Trace minimisation and interlacing for the linear-response eigenproblem

1. Premises and notation

In time-dependent density functional theory with real orbitals and a frequency-independent kernel, the excitation energies within a space of N transitions from occupied to virtual orbitals are the positive roots ω of

A X + B Y = ω X,
B X + A Y = −ω Y.    (1)

We set ħ = 1, so that ω is an energy. The matrices A and B are real, symmetric, of size N × N and independent of ω. The columns X and Y hold the excitation and de-excitation amplitudes. A superscript ᵀ denotes the transpose, Tr the trace, |x| the Euclidean length of x, and I_k the k × k unit matrix. Eigenvalues are numbered in ascending order and repeated according to their multiplicity.

The one further premise is that both

K = A − B and M = A + B

are positive definite: xᵀKx > 0 and xᵀMx > 0 for every real x ≠ 0. Introduce u = X − Y and v = X + Y. The difference and the sum of the two equations (1) are then

K u = ω v,    M v = ω u,    (2)

and uᵀv = XᵀX − YᵀY.

Two real N × k matrices U and V, with 1 ≤ k ≤ N, are called a biorthonormal pair if UᵀV = I_k. Both then have rank k, because Uc = 0 implies c = VᵀUc = 0, and likewise for V. For two vectors and for a biorthonormal pair we define

E(u, v) = ½ (uᵀKu + vᵀMv),
T(U, V) = ½ Tr(UᵀKU + VᵀMV).    (3)

Thus T is the sum of E over corresponding columns of U and V. We shall show that the roots of (2) projected onto any biorthonormal pair lie, one by one, at or above the lowest positive roots of the full problem, and that the minimum of T is the sum of the k lowest positive roots.

2. The roots and a normal form

Since K is symmetric and positive definite, it has a symmetric positive definite square root K^(1/2), with inverse K^(−1/2). The matrix

Ω = K^(1/2) M K^(1/2)    (4)

is symmetric. It is positive definite, because zᵀΩz = xᵀMx with x = K^(1/2)z, and x is nonzero whenever z is. By the spectral theorem Ω has orthonormal eigenvectors z_n with positive eigenvalues, which we write as ω_n², taking

0 < ω₁ ≤ ω₂ ≤ … ≤ ω_N.

The matrix KM = K^(1/2) Ω K^(−1/2) is similar to Ω and has the same eigenvalues. Now define

u_n = ω_n^(1/2) K^(−1/2) z_n,    v_n = ω_n^(−1/2) K^(1/2) z_n.    (5)

These vectors solve (2), for

K u_n = ω_n^(1/2) K^(1/2) z_n = ω_n v_n,
M v_n = ω_n^(−1/2) K^(−1/2) Ω z_n = ω_n^(3/2) K^(−1/2) z_n = ω_n u_n.

Their scalar products are u_mᵀv_n = (ω_m/ω_n)^(1/2) z_mᵀz_n, which is 1 for m = n and 0 otherwise. Collect the u_n as the columns of a matrix P and the v_n as the columns of a matrix Q, and let W = diag(ω₁, …, ω_N). The relations just found read

PᵀQ = I_N,    KP = QW,    MQ = PW.    (6)

The first shows that P and Q are invertible, with P⁻¹ = Qᵀ and Q⁻¹ = Pᵀ. Multiplying the second from the left by Pᵀ and the third by Qᵀ gives

PᵀKP = W,    QᵀMQ = W.    (7)

Multiplying them instead from the right by Qᵀ and Pᵀ gives

K = QWQᵀ,    M = PWPᵀ.    (8)

If (u_n, v_n) solves (2) with root ω_n, then (u_n, −v_n) solves it with root −ω_n. The sums and differences of these 2N solutions are proportional to (u_n, 0) and (0, v_n), which are linearly independent because P and Q are invertible. The 2N numbers ±ω_n are therefore all the roots of (1), and all are real and nonzero.

The construction used nothing about K and M except that they are real, symmetric and positive definite. It can be applied to any other two such matrices of equal size.

3. Normal coordinates and a lemma

Because P and Q are invertible, any two real vectors u and v can be written uniquely as

u = P(ξ + η),    v = Q(ξ − η),    (9)

with ξ = ½ (Qᵀu + Pᵀv) and η = ½ (Qᵀu − Pᵀv). By (7), uᵀKu = Σ_n ω_n (ξ_n + η_n)² and vᵀMv = Σ_n ω_n (ξ_n − η_n)². The cross terms cancel when the two are added. Using also PᵀQ = I_N, we obtain

E(u, v) = Σ_n ω_n (ξ_n² + η_n²),
uᵀv = Σ_n (ξ_n² − η_n²).    (10)

The coordinates η_n enter E with a positive sign and the scalar product with a negative sign. This leads to the following bound.

Lemma. For every biorthonormal pair U, V with j columns there is a unit vector c with j components such that

E(Uc, Vc) ≥ ω_j.    (11)

Proof. Put u = Uc and v = Vc. The coordinates ξ = ½ (QᵀU + PᵀV)c are linear in c. The conditions ξ₁ = … = ξ_(j−1) = 0 are j − 1 homogeneous linear equations for j unknowns, so they have a nonzero solution, which we scale to |c| = 1. For j = 1 there is no condition and we take c = 1. Biorthonormality gives uᵀv = cᵀUᵀVc = 1. The second line of (10) then yields

Σ_(n≥j) ξ_n² = 1 + Σ_n η_n² ≥ 1.

In the first line of (10), drop the non-negative terms in η and use ω_n ≥ ω_j for n ≥ j:

E(u, v) ≥ Σ_(n≥j) ω_n ξ_n² ≥ ω_j Σ_(n≥j) ξ_n² ≥ ω_j.

This proves (11).

4. The projected problem and interlacing

Let U, V be a biorthonormal pair with k columns. We seek approximate solutions of (2) of the form u = Up, v = Vq, with k-component vectors p and q and an approximate root μ. We require the residual Ku − μv to be orthogonal to the columns of U, and the residual Mv − μu to be orthogonal to the columns of V. Since UᵀV = VᵀU = I_k, these conditions become

K̃ p = μ q,    M̃ q = μ p,    where K̃ = UᵀKU and M̃ = VᵀMV.    (12)

This is the projected problem. Both K̃ and M̃ are symmetric, and they are positive definite because U and V have rank k. Section 2 therefore applies. There are k positive projected roots μ₁ ≤ … ≤ μ_k, whose squares are the eigenvalues of K̃M̃. With the solution vectors p_j and q_j as the columns of P̃ and Q̃, and D = diag(μ₁, …, μ_k), equations (6) to (8) give

P̃ᵀQ̃ = I_k,    P̃ᵀK̃P̃ = Q̃ᵀM̃Q̃ = D,    (13)

K̃ = Q̃DQ̃ᵀ,    M̃ = P̃DP̃ᵀ.    (14)

The projected roots are fixed by the two column spaces. Indeed, any other biorthonormal pair with the same column spaces has the form UC, V(Cᵀ)⁻¹ with C invertible. It replaces K̃M̃ by Cᵀ K̃M̃ (Cᵀ)⁻¹, which has the same eigenvalues.

Now form the matrices UP̃ and VQ̃, whose columns ũ_i = Up_i and ṽ_i = Vq_i are the approximate solutions. By (13) they are again a biorthonormal pair, and so are their first j columns for any j ≤ k. For a unit vector c with j components, (13) also gives

E(Σ_i c_i ũ_i, Σ_i c_i ṽ_i) = Σ_(i≤j) μ_i c_i² ≤ μ_j.

By the lemma there is a unit vector c for which the left side is at least ω_j. For that vector the two inequalities combine to the interlacing theorem:

ω_j ≤ μ_j,    j = 1, …, k.    (15)

Each projected root is an upper bound on the root of the full problem with the same index. Degenerate roots are included, since the proof nowhere needed a strict inequality between them.

Two consequences follow. First, let U′, V′ be a biorthonormal pair with k′ ≤ k columns whose column spaces lie within those of U and V respectively. Then U′ = UC and V′ = VC′ for some k × k′ matrices C and C′, and CᵀC′ = U′ᵀV′ = I_(k′). Projecting K and M with U′, V′ is thus the same as projecting K̃ and M̃ with the biorthonormal pair C, C′. Applying (15) to that projection, with μ′_j for its roots, gives

ω_j ≤ μ_j ≤ μ′_j,    j = 1, …, k′.    (16)

An iterative method that enlarges both trial spaces while keeping them biorthonormal therefore produces, for each j, a non-increasing sequence bounded below by ω_j.

Second, the Tamm–Dancoff approximation sets B = 0 in (1), so that its positive roots are the eigenvalues λ_j of A = ½ (K + M). Take for both U and V the first j orthonormal eigenvectors of A. Then E(Uc, Uc) = Σ_(i≤j) λ_i c_i² ≤ λ_j for every unit vector c, and the lemma gives

ω_j ≤ λ_j,    j = 1, …, N.    (17)

5. The trace principle

For a biorthonormal pair with k columns, T = ½ Tr(K̃ + M̃). By (14), Tr K̃ = Σ_j μ_j |q_j|² and Tr M̃ = Σ_j μ_j |p_j|². From (13) we have p_jᵀq_j = 1, and hence

|p_j|² + |q_j|² = 2 + |p_j − q_j|².

It follows that

T(U, V) = Σ_(j≤k) μ_j + ½ Σ_(j≤k) μ_j |p_j − q_j|².    (18)

The last sum is non-negative, and each μ_j is bounded below by (15). Therefore

T(U, V) ≥ Σ_(j≤k) μ_j ≥ Σ_(j≤k) ω_j.    (19)

To see that the bound is reached, let P_k and Q_k consist of the first k columns of P and Q. They are a biorthonormal pair by (6). By (7), both P_kᵀKP_k and Q_kᵀMQ_k equal diag(ω₁, …, ω_k), so that T(P_k, Q_k) = ω₁ + … + ω_k. We have proved the trace minimisation principle:

ω₁ + … + ω_k = ½ min Tr(UᵀKU + VᵀMV),    (20)

where the minimum runs over all real N × k matrices with UᵀV = I_k. Equations (15) and (20) hold for every k from 1 to N and for all real symmetric positive definite K and M.

The two inequalities in (19) correspond to two stages of the minimisation. The first gap is closed by a change of basis within fixed column spaces: for the pair UP̃, VQ̃ both projected matrices equal D, and T equals the sum of the projected roots. Solving the projected problem thus minimises T within the given spaces. The second gap depends on the spaces themselves and is closed by varying them.

6. The minimising pairs

To find all pairs that reach the minimum, apply (9) column by column:

U = P(R + S),    V = Q(R − S),

with real N × k matrices R and S. The constraint becomes (R + S)ᵀ(R − S) = I_k. Its symmetric part, and the sum of (10) over the columns, are

RᵀR − SᵀS = I_k,    T = Tr(RᵀWR) + Tr(SᵀWS).

The matrix G = RᵀR = I_k + SᵀS is positive definite, so L = RG^(−1/2) exists and has orthonormal columns. By cyclic invariance of the trace,

Tr(RᵀWR) = Tr(LᵀWL G) = Σ_n ω_n d_n + Tr(S LᵀWL Sᵀ),

where d_n is the squared length of row n of L. The d_n are the diagonal elements of the orthogonal projector LLᵀ of rank k, so 0 ≤ d_n ≤ 1 and Σ_n d_n = k. Subtracting ω₁ + … + ω_k from T, and also the vanishing quantity ω_k (Σ_n d_n − k), we find

T − Σ_(n≤k) ω_n = Σ_(n≤k) (ω_k − ω_n)(1 − d_n) + Σ_(n>k) (ω_n − ω_k) d_n + Tr(S LᵀWL Sᵀ) + Tr(SᵀWS).    (21)

All four terms are non-negative, so at a minimum each must vanish. Since W is positive definite, the last term forces S = 0, and then R = L. Suppose in addition that ω_k < ω_(k+1). The second term then forces d_n = 0 for all n > k. The rows of R beyond row k vanish, and its first k rows form an orthogonal k × k matrix O. Hence

U = P_k O,    V = Q_k O.    (22)

For k = N there are no further rows, and (22) follows without a gap condition. Conversely, every pair (22) is biorthonormal and has the same trace as P_k, Q_k. Under the stated condition the minimiser is therefore unique up to a common orthogonal transformation of the columns.

7. The upper half of the interlacing inequalities

Cauchy's interlacing theorem concerns a real symmetric N × N matrix Ω and an N × k matrix Z with orthonormal columns. It states that eigenvalue j of ZᵀΩZ lies between eigenvalues j and j + N − k of Ω. Inequality (15) is the analogue of its lower bound.

The upper bound does not follow from our premises, even when U = V. Take K = diag(1, 4) and M = diag(4, 1) in any unit of energy. Then KM = 4I₂ and ω₁ = ω₂ = 2. The pair u = v = (1, 1)ᵀ/√2 gives K̃ = M̃ = 5/2, so that μ₁ = 5/2 exceeds both roots.

A sufficient condition for the upper bound is that V and KU have the same column space. Then V = KUC for some invertible C, and UᵀV = I_k fixes C = K̃⁻¹. Consequently M̃ = K̃⁻¹ UᵀKMKU K̃⁻¹. Define Z = K^(1/2) U K̃^(−1/2). It satisfies ZᵀZ = K̃^(−1/2) K̃ K̃^(−1/2) = I_k, and

ZᵀΩZ = K̃^(−1/2) UᵀKMKU K̃^(−1/2) = K̃^(1/2) M̃ K̃^(1/2).

The matrix on the right has the eigenvalues μ_j². Applying Cauchy's theorem and taking positive square roots gives

ω_j ≤ μ_j ≤ ω_(j+N−k)    for V = KUK̃⁻¹.    (23)

8. Descent for a single pair

For k = 1 the constraint is uᵀv = 1, and K̃ = uᵀKu and M̃ = vᵀMv are positive numbers. The trace and the projected root are their arithmetic and geometric means:

T = ½ (K̃ + M̃),    μ = (K̃M̃)^(1/2).    (24)

The rescaling u → su, v → v/s preserves the constraint and μ. It turns T into ½ (s²K̃ + M̃/s²), which takes its least value μ at s = (M̃/K̃)^(1/4).

The directions can be improved one at a time. At fixed v, or at fixed u, define respectively

u* = K⁻¹v / (vᵀK⁻¹v),    v* = M⁻¹u / (uᵀM⁻¹u).    (25)

The vector u* satisfies the constraint, and Ku* is proportional to v. Since (u − u*)ᵀv = 0, the cross term vanishes in the expansion of uᵀKu about u*, leaving

uᵀKu = u*ᵀKu* + (u − u*)ᵀK(u − u*).

Thus u* minimises K̃ at fixed v. The same argument shows that v* minimises M̃ at fixed u. By (24), neither replacement can raise T or μ.

9. Illustration: a two-transition model of beryllium

Consider the singlet excitations of a closed-shell model of the Be atom with two transitions: 2s → 2p_z, numbered 1, and 2s → 3p_z, numbered 2. The model is defined by A = Δ + 2F and B = 2F. Here Δ = diag(Δ₁, Δ₂) contains the orbital energy differences, F is the symmetric matrix of the Hartree and exchange-correlation kernel between the two orbital products, and the factor 2 is the sum over spin. Hence K = Δ and M = Δ + 4F.

We assume the round parameters Δ₁ = 3.6 eV, Δ₂ = 7.4 eV, F₁₁ = 1.0 eV, F₂₂ = 0.1 eV and F₁₂ = 0.25 eV. All the results below belong to this model and are not data for the atom. Written row by row, the matrices are

K = [[3.6, 0], [0, 7.4]] eV,
M = [[7.6, 1.0], [1.0, 7.8]] eV.

Both are positive definite, since their diagonal elements are positive, K is diagonal and det M = 58.28 eV² > 0. Equation (4) gives Ω₁₁ = Δ₁M₁₁ = 27.36 eV², Ω₂₂ = Δ₂M₂₂ = 57.72 eV² and Ω₁₂ = (Δ₁Δ₂)^(1/2) M₁₂ = 5.16 eV². The eigenvalues of Ω are

ω² = ½ (Ω₁₁ + Ω₂₂) ∓ [¼ (Ω₂₂ − Ω₁₁)² + Ω₁₂²]^(1/2),

so that ω₁ = 5.148 eV and ω₂ = 7.653 eV. The eigenvectors are z₁ = (cos θ, −sin θ)ᵀ and z₂ = (sin θ, cos θ)ᵀ, where tan 2θ = 2Ω₁₂/(Ω₂₂ − Ω₁₁) and θ = 0.1639 rad. The vectors u_n and v_n follow from (5).

For k = 1 the table lists five pairs with uᵀv = 1, evaluated by (24). Pair a uses the 2s → 2p transition alone. Pair b follows from a by replacing v with v*, and pair c follows from b by replacing u with u*. Pair d is the solution (u₁, v₁). Pair e adds a large 2s → 3p component to the v of pair a.

Pair | uᵀ | vᵀ | T (eV) | μ (eV)
a | (1, 0) | (1, 0) | 5.600 | 5.231
b | (1, 0) | (1, -0.128) | 5.536 | 5.186
c | (0.992, -0.062) | (1, -0.128) | 5.522 | 5.166
d | (1.180, -0.136) | (0.825, -0.196) | 5.148 | 5.148
e | (1, 0) | (1, 1) | 10.500 | 7.915

Every row obeys T ≥ μ ≥ ω₁, as (19) requires, and both equalities hold for pair d. For pair a, rescaling with s = 1.205 lowers T by 0.369 eV to the value μ. The remaining 0.082 eV requires an admixture of the 2s → 3p transition. The two replacements (25) reduce this remainder to 0.038 eV and then to 0.017 eV.

In pairs a and c the vector v is proportional to Ku, so (23) applies, and μ lies between ω₁ and ω₂. Pair e does not meet that condition. It obeys the lower bound (15), but its projected root exceeds ω₂ by 0.261 eV.

The projected root at fixed u = (1, 0)ᵀ is compared in the figure with that for u = u* from (25), as t varies in v = (1, t)ᵀ with K and M unchanged. At fixed u, where t = 0 gives pair a and t = 1 pair e, μ stays below T and above ω₁, but rises past ω₂. With u = u*, the vector v is proportional to Ku, so μ remains between the two roots, as (23) requires, and touches ω₁ at t = -0.237.

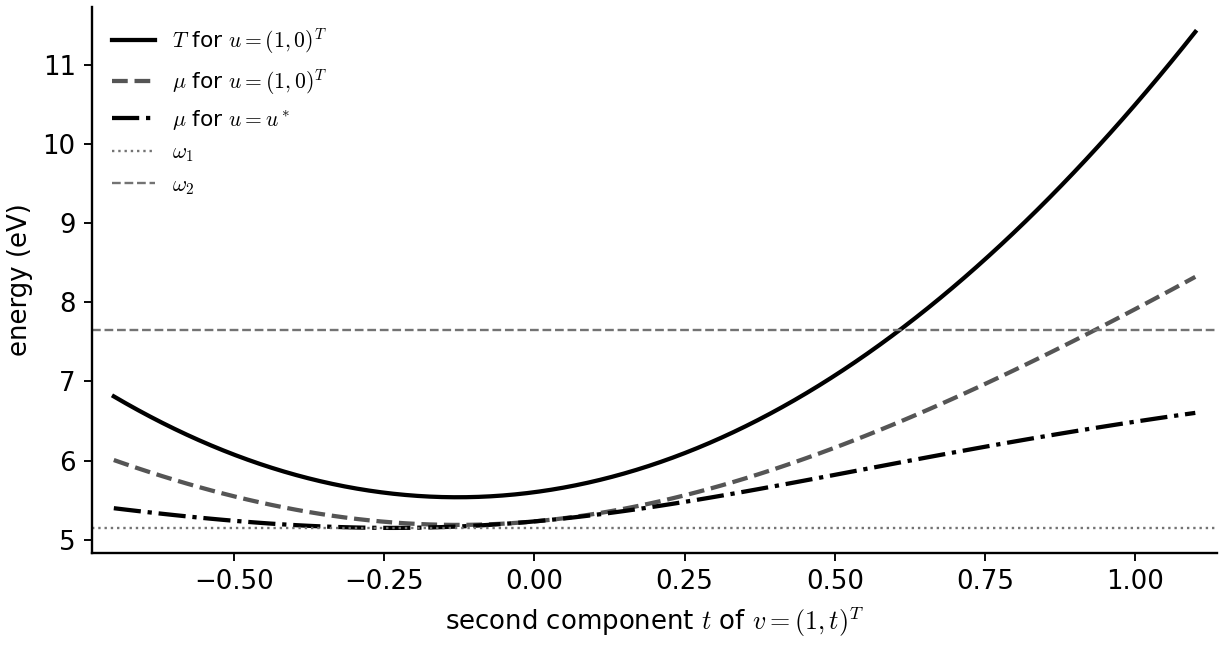

The eigenvalues of A are λ₁ = 5.482 eV and λ₂ = 7.718 eV, each above the corresponding ω_j, in agreement with (17).

For k = 2, the choice U = V = I₂ leaves K and M unchanged, so that μ_j = ω_j, p_j = u_j and q_j = v_j. Its trace is T = Tr A = 13.200 eV. The excess term of (18) is

½ ω₁ |u₁ − v₁|² + ½ ω₂ |u₂ − v₂|² = 0.398 eV.

The change of basis to U = P, V = Q removes this excess and gives the minimum in (20), T = ω₁ + ω₂ = 12.802 eV.